Depressed melting temperature of an amorphous semiconductor

Under the premises stated below, an amorphous solid melts at a lower temperature than the crystal of the same element. The depression equals the excess Gibbs energy of the amorphous phase, taken at the melting point of the crystal, divided by the entropy of melting of the amorphous phase.

1. System and conventions

The system is a surface layer made amorphous by implanting ions of the substrate's own element, Si into silicon or Ge into germanium. The implant adds no second chemical species, so the layer has no composition variable. Three phases are considered: the crystal (c), the amorphous solid (a) and the liquid (l).

T is the absolute temperature. Each phase has an enthalpy H, an entropy S, a Gibbs energy G = H − TS and a heat capacity at constant pressure C, all per mole of atoms. The entropy of the amorphous phase includes that of its structural disorder.

For any of these quantities X, a difference carries two indices and means the first phase minus the second:

ΔX_ij = X_i − X_j.   (1)

Thus ΔX_ij is the change in X when one mole passes from phase j to phase i. For example, ΔH_lc is the heat absorbed when the crystal melts, and ΔH_ac is the heat released when the amorphous solid crystallizes. Adding and subtracting X_c in X_l − X_a gives

ΔX_la = ΔX_lc − ΔX_ac.   (2)

The melting temperature of a solid phase is defined as the temperature at which its Gibbs energy equals that of the liquid. It is written T_m for the crystal and T_al for the amorphous solid.

2. Premises

P1. The pressure is constant and the temperature is uniform across the layer. Each phase is treated as bulk material, with no interface or stress term in its Gibbs energy.

P2. Each phase has a differentiable Gibbs energy throughout the temperature range considered, including temperatures at which another phase lies lower. The amorphous solid keeps one fixed structural state until it transforms. It is a phase distinct from the liquid, and it melts by the motion of an interface between the two.

P3. The differences ΔH_ac, ΔS_ac, ΔH_lc and ΔS_lc are independent of temperature in the range considered, which includes T_al and T_m.

P4. The crystal melts at T_m with a positive latent heat, ΔH_lc > 0.

P5. The amorphous solid has less enthalpy and less entropy than the liquid, and no less entropy than the crystal: ΔH_ac < ΔH_lc and 0 ≤ ΔS_ac < ΔS_lc.

P6. At the melting point of the crystal, the amorphous solid is metastable with respect to the crystal: ΔG_ac(T_m) > 0.

3. The direction of a transformation

Let a small amount dn > 0 pass from phase j to phase i while the layer is in contact with a heat reservoir at its own temperature T. At constant pressure the heat taken up equals the change in enthalpy, ΔH_ij dn. The reservoir supplies this heat, so its entropy changes by −ΔH_ij dn/T. The entropy of the layer changes by ΔS_ij dn. The sum of the two changes is

dS_tot = (ΔS_ij − ΔH_ij/T) dn = −ΔG_ij dn/T.   (3)

The second law of thermodynamics requires dS_tot ≥ 0. The passage from j to i is therefore allowed when ΔG_ij < 0 and forbidden when ΔG_ij > 0. When ΔG_ij = 0 it produces no entropy in either direction, and the two phases can coexist.

Equation (3) contains the two phases that take part and no third one. Whether the amorphous solid can melt is thus decided by the sign of ΔG_la, even at temperatures where the crystal lies below both phases.

4. The Gibbs energy differences are straight lines

At constant pressure, reversible heating of one phase by dT takes the heat dH = C dT and adds the entropy dS = C dT/T. Differentiating G = H − TS then gives

dG/dT = C − S − T(C/T) = −S.   (4)

Subtracting these relations for two phases gives

dΔH_ij/dT = ΔC_ij,   dΔS_ij/dT = ΔC_ij/T,   dΔG_ij/dT = −ΔS_ij.   (5)

By the first two relations, P3 is equivalent to the statement that the three phases have equal heat capacities. Their common heat capacity may have any temperature dependence, because it cancels from every difference.

With the crystal as the reference and with constant differences, the other two phases are described by

ΔG_ac(T) = ΔH_ac − T ΔS_ac,   (6)

ΔG_lc(T) = ΔH_lc − T ΔS_lc.   (7)

Both are straight lines in T. By P5 the line of the liquid has the larger intercept and falls more steeply.

One of the four constants is fixed by the melting point of the crystal. Setting ΔG_lc(T_m) = 0 in (7) gives

ΔS_lc = ΔH_lc/T_m,   (8)

which is positive by P4. Replacing ΔH_lc in (7) by T_m ΔS_lc gives

ΔG_lc(T) = ΔS_lc (T_m − T).   (9)

By (3), the liquid can therefore crystallize below T_m and the crystal can melt above T_m.

5. The crossing of the amorphous and liquid lines

By (2), subtracting (6) from (7) eliminates the crystal:

ΔG_la(T) = (ΔH_lc − ΔH_ac) − T (ΔS_lc − ΔS_ac) = ΔH_la − T ΔS_la.   (10)

P5 makes both ΔH_la and ΔS_la positive. The right side of (10) is then a falling straight line with a positive intercept, so it has a single zero, and that zero lies at a positive temperature:

T_al = ΔH_la/ΔS_la = (ΔH_lc − ΔH_ac)/(ΔS_lc − ΔS_ac).   (11)

To relate this temperature to T_m, define two pure numbers:

h = ΔH_ac/ΔH_lc,   s = ΔS_ac/ΔS_lc.   (12)

They locate the amorphous solid on scales of enthalpy and entropy that run from 0 for the crystal to 1 for the liquid. In these terms P5 reads h < 1 and 0 ≤ s < 1.

The numerator of (11) is ΔH_lc (1 − h), and the denominator is ΔS_lc (1 − s). By (8), the ratio ΔH_lc/ΔS_lc equals T_m. The melting temperature of the amorphous solid is therefore

T_al = T_m (1 − h)/(1 − s) = T_m (1 − ΔH_ac/ΔH_lc)/(1 − ΔS_ac/ΔS_lc).   (13)

Replacing ΔH_la in (10) by T_al ΔS_la gives the counterpart of (9):

ΔG_la(T) = ΔS_la (T_al − T).   (14)

This difference is positive below T_al and negative above it. By (3), melting of the amorphous solid is forbidden below T_al and allowed above it.

6. The sign and size of the depression

In (13), excess enthalpy reduces the numerator and lowers T_al, while excess entropy reduces the denominator and raises it. To find which effect prevails, subtract (13) from T_m and put the terms over a common denominator:

T_m − T_al = T_m [(1 − s) − (1 − h)]/(1 − s) = T_m (h − s)/(1 − s).   (15)

Since 1 − s is positive, the depression has the sign of h − s.

This sign follows from the Gibbs energy of the amorphous solid at T_m. In (6), put ΔH_ac = h ΔH_lc and, using (8), T_m ΔS_ac = s ΔH_lc:

ΔG_ac(T_m) = (h − s) ΔH_lc.   (16)

By P4 and (16), the metastability premise P6 is equivalent to h > s, and by (15) it is equivalent to T_al < T_m. An amorphous solid that obeys P1 to P5 and is metastable at T_m therefore melts below T_m.

To obtain the size of the depression, insert h − s = ΔG_ac(T_m)/ΔH_lc into (15). The remaining factor is T_m/[ΔH_lc (1 − s)], which equals 1/[ΔS_lc (1 − s)] = 1/ΔS_la. Hence

T_m − T_al = ΔG_ac(T_m)/ΔS_la.   (17)

At T_m the liquid is level with the crystal, so it lies below the amorphous solid by ΔG_ac(T_m). On cooling, this gap closes by ΔS_la per kelvin, and (17) is the temperature interval needed to close it.

Because 0 ≤ s < 1, the factor 1/(1 − s) in (13) is at least 1. Together with P6 this brackets the result:

T_m (1 − h) ≤ T_al < T_m.   (18)

The lower limit is reached at ΔS_ac = 0. It can be computed from T_m and the two heats ΔH_ac and ΔH_lc, without knowledge of the entropy of the amorphous phase.

7. The order of the phases and the heat balance

Equation (6) can be written about T_m as

ΔG_ac(T) = ΔG_ac(T_m) + (T_m − T) ΔS_ac.   (19)

For T ≤ T_m the first term is positive by P6, and the second is not negative by P5. The amorphous solid thus lies above the crystal at all these temperatures, and solid-phase regrowth is allowed at each of them. Combining this fact with (9) and (14) divides the temperature axis into three intervals.

Below T_al the order is G_c < G_a < G_l. The amorphous layer can regrow as a solid, and neither solid can melt.

Between T_al and T_m the order is G_c < G_l < G_a. The amorphous layer can regrow or melt, while the crystal beneath it cannot melt. Any liquid that forms is undercooled with respect to the crystal and can itself crystallize.

Above T_m the liquid lies below both solids, and both can melt.

At T_al the amorphous solid and the liquid have equal Gibbs energies, so they have the same driving force for crystallization. Inserting (15) into (9) and using (8) gives its value:

ΔG_ac(T_al) = ΔG_lc(T_al) = ΔH_lc (h − s)/(1 − s).   (20)

The latent heat of the amorphous solid follows from (2) and (12):

ΔH_la = ΔH_lc − ΔH_ac = (1 − h) ΔH_lc.   (21)

Since h > s ≥ 0, this is less than the latent heat of the crystal. A mole that melts from the amorphous state and then crystallizes first absorbs ΔH_la and then releases ΔH_lc. The net release is ΔH_ac, the same as in solid-phase regrowth. At T_al, the heat released by one mole of crystallizing liquid suffices to melt 1/(1 − h) moles of amorphous solid, which is more than one mole.

8. Dependence on the state of the amorphous phase

Consider a second structural state of the amorphous solid that also obeys the premises, with excess enthalpy ΔH_ac + δH and excess entropy ΔS_ac + δS. The crystal and the liquid are unchanged. By (11), the second state melts at

T_al′ = (ΔH_la − δH)/(ΔS_la − δS).

Subtracting T_al gives the numerator ΔH_la − δH − T_al ΔS_la + T_al δS over the same denominator. The first and third terms cancel by (11), which leaves

T_al′ − T_al = −(δH − T_al δS)/(ΔS_la − δS).   (22)

The denominator is positive because the second state obeys P5. The bracket in the numerator is the Gibbs energy of the second state minus that of the first, taken at T_al. Added disorder that raises this Gibbs energy therefore lowers the melting temperature, and structural relaxation that lowers it raises the melting temperature.

Dividing (22) by δH at δS = 0, or by δS at δH = 0, and letting the increment tend to zero gives the two sensitivities:

∂T_al/∂ΔH_ac = −1/ΔS_la,   ∂T_al/∂ΔS_ac = T_al/ΔS_la.   (23)

9. Unequal heat capacities

In this section P3 is replaced by the premise that ΔC_la is a constant, which may differ from zero. The symbols ΔH_la and ΔS_la without an argument now denote the values at T_m. T_al denotes the result of (13) with all differences taken at T_m, and T* denotes the new crossing temperature.

Integrating the first two relations of (5) from T_m to T gives

ΔH_la(T) = ΔH_la + ΔC_la (T − T_m),
ΔS_la(T) = ΔS_la + ΔC_la ln(T/T_m).   (24)

Form ΔH_la(T) − T ΔS_la(T). The terms without ΔC_la reproduce (14), and the others collect into one function of temperature:

ΔG_la(T) = ΔS_la (T_al − T) − ΔC_la φ(T),   (25)

φ(T) = T_m − T + T ln(T/T_m).   (26)

The function φ equals the integral of (u − T)/u over u from T to T_m, as integrating 1 − T/u shows. For T < T_m the factor 1/u in this integral lies between 1/T_m and 1/T, and the integral of u − T is (T_m − T)²/2. Therefore

(T_m − T)²/(2T_m) ≤ φ(T) ≤ (T_m − T)²/(2T).   (27)

Setting (25) to zero gives the condition for the crossing:

T* = T_al − (ΔC_la/ΔS_la) φ(T*).   (28)

By (5), ΔG_la falls steadily on any interval where ΔS_la(T) is positive, so such an interval contains at most one solution. Since φ is positive below T_m, a crossing in that range lies below T_al when ΔC_la > 0 and above T_al when ΔC_la < 0.

Differentiating (28) with respect to ΔC_la at ΔC_la = 0, where T* = T_al, gives the slope −φ(T_al)/ΔS_la. To first order in ΔC_la, then,

T* − T_al ≈ −(ΔC_la/ΔS_la) φ(T_al).   (29)

By (27), the magnitude of this first-order shift is at most |ΔC_la| (T_m − T_al)²/(2 T_al ΔS_la).

10. Reaching T_al before the layer has regrown

P3 now applies again. Regrowth is allowed throughout the approach to T_al, so the amount of amorphous material left to melt depends on the heating rate. One kinetic premise is added to compute it.

P7. The layer has the initial thickness d. Below T_al it is consumed by a planar interface that advances from the crystal toward the surface, with no nucleation of crystallites inside the layer. The interface speed is

v(T) = v₀ exp(−Θ/T),   Θ = E/k,   (30)

where the prefactor v₀ and the activation energy E are positive constants and k is the Boltzmann constant. The temperature is imposed and rises with time t as T = T₀ + βt, with a constant rate β and with T₀ < T_al.

The regrown thickness x is the time integral of v. Since dt = dT/β, it is

x(T) = (v₀/β) ∫ exp(−Θ/u) du,   with u from T₀ to T.   (31)

Let E₁(z) be the exponential integral, the integral of exp(−w)/w over w from z to infinity, and define

F(T) = T exp(−Θ/T) − Θ E₁(Θ/T).   (32)

The derivative of the first term is (1 + Θ/T) exp(−Θ/T). By the chain rule, the derivative of E₁(Θ/T) is exp(−Θ/T)/T, so the second term contributes −(Θ/T) exp(−Θ/T). The sum is exp(−Θ/T), which is the integrand of (31). As long as amorphous material remains,

x(T) = (v₀/β) [F(T) − F(T₀)].   (33)

Part of the layer survives to T_al when x(T_al) < d. Solving this inequality for the heating rate gives

β > β_min = (v₀/d) [F(T_al) − F(T₀)].   (34)

A slower ramp completes the regrowth in the solid phase below T_al. A faster ramp carries amorphous material to temperatures at which it can melt. Because F increases with temperature, a lower T_al means a lower β_min.

11. Range of validity

The crossing formula (13) rests on P1 to P5. The inequality T_al < T_m and the order of the phases in section 7 also use P6. Equation (28) replaces P3 by a constant ΔC_la, and (29) is its first-order form. The heating rate (34) uses P7 in addition to P1 to P6.

12. Numerical illustration: a model of Ge-implanted germanium

Consider a model of an amorphous Ge layer, 100 nm thick, made by Ge implantation into crystalline germanium. Its four thermodynamic parameters are assumed round values:

T_m = 1200 K,
ΔH_lc = 36 kJ/mol,
ΔH_ac = 12 kJ/mol,
ΔS_ac = 5 J/(mol K).

All results below belong to this model and are not measured properties of germanium.

Melting temperature. Equation (8) gives ΔS_lc = 30 J/(mol K). By (2), the latent heat of the amorphous solid is ΔH_la = 24 kJ/mol, and its entropy of melting is ΔS_la = 25 J/(mol K). The ratios (12) are h = 0.333 and s = 0.167. They obey 0 < s < h < 1, so P5 and P6 are met. Equation (13) gives

T_al = 1200 K × 0.667/0.833 = 960 K,

which is 687 °C. The excess Gibbs energy at T_m is ΔG_ac(T_m) = 6 kJ/mol, and dividing it by ΔS_la as in (17) gives the depression, 240 K. The lower limit in (18) is 800 K, so the excess entropy of the amorphous phase raises its melting temperature by 160 K.

Order of the phases. Equations (6) and (7) give the following values below the crossing, at it and above it:

At 900 K: ΔG_ac = 7.50 kJ/mol and ΔG_lc = 9 kJ/mol.
At 960 K: ΔG_ac = ΔG_lc = 7.20 kJ/mol.
At 1100 K: ΔG_ac = 6.50 kJ/mol and ΔG_lc = 3 kJ/mol.

At the first temperature the liquid lies highest. At the third it lies between the two solids, so the amorphous layer can melt while the substrate cannot. At the crossing, one mole of crystallizing liquid releases enough heat to melt 1.50 moles of the amorphous solid.

The steep line of the liquid cuts that of the amorphous solid at $T_{al}$ = 960 K, which is 240 K before it reaches the level of the crystal at $T_m$. The plot shows the Gibbs energies (6) and (7) against temperature, with the crystal as zero and with the slopes fixed by $\Delta S_{ac}$ = 5 J/(mol K) and $\Delta S_{lc}$ = 30 J/(mol K). Between the two marked temperatures the liquid lies below the amorphous solid but above the crystal, so only the amorphous layer can melt.

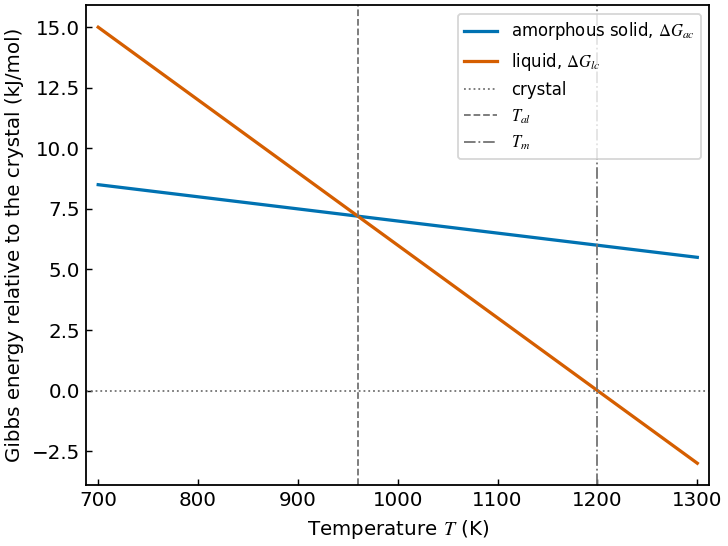

Structural state. By (23), each additional kJ/mol of excess enthalpy lowers T_al by 40 K. For a less relaxed state, assume δH = 3 kJ/mol and δS = 1 J/(mol K). Equation (22) then gives a melting temperature of 875 K, which is 85 K below that of the first state.

Heat capacities. Return to the first state and assume a heat capacity difference of magnitude |ΔC_la| = 5 J/(mol K). With φ(T_al) = 25.8 K, equation (29) gives a first-order shift of magnitude 5.16 K. For either sign of ΔC_la, the entropy difference (24) stays positive between T_m/2 and T_m. Solving (28) numerically in this interval puts the crossing 5.40 K below T_al for the positive sign and 4.94 K above it for the negative sign. Both shifts are less than a thirtieth of the depression.

Heating rate. With equal heat capacities again, assume the kinetic parameters E = 2 eV and v₀ = 3 × 10⁶ m/s, and start the ramp at T₀ = 300 K. Equation (34) gives

β_min = 3.5 × 10⁴ K/s.

A ramp of 100 K/s is slower than this. Setting x = d in (33) shows that it completes the solid-phase regrowth at 783 K, below T_al.

A ramp of 1 × 10⁶ K/s is faster than β_min. By (33) it regrows 3.5 nm on the way to T_al and leaves 96.5 nm amorphous. Using T_m in place of T_al in (34) would give a threshold of 6.7 × 10⁶ K/s and would wrongly class this ramp as one that finishes regrowth before melting is allowed. In the model, the remaining layer can melt once the temperature passes 960 K, which is 240 K below the melting point of the crystal beneath it.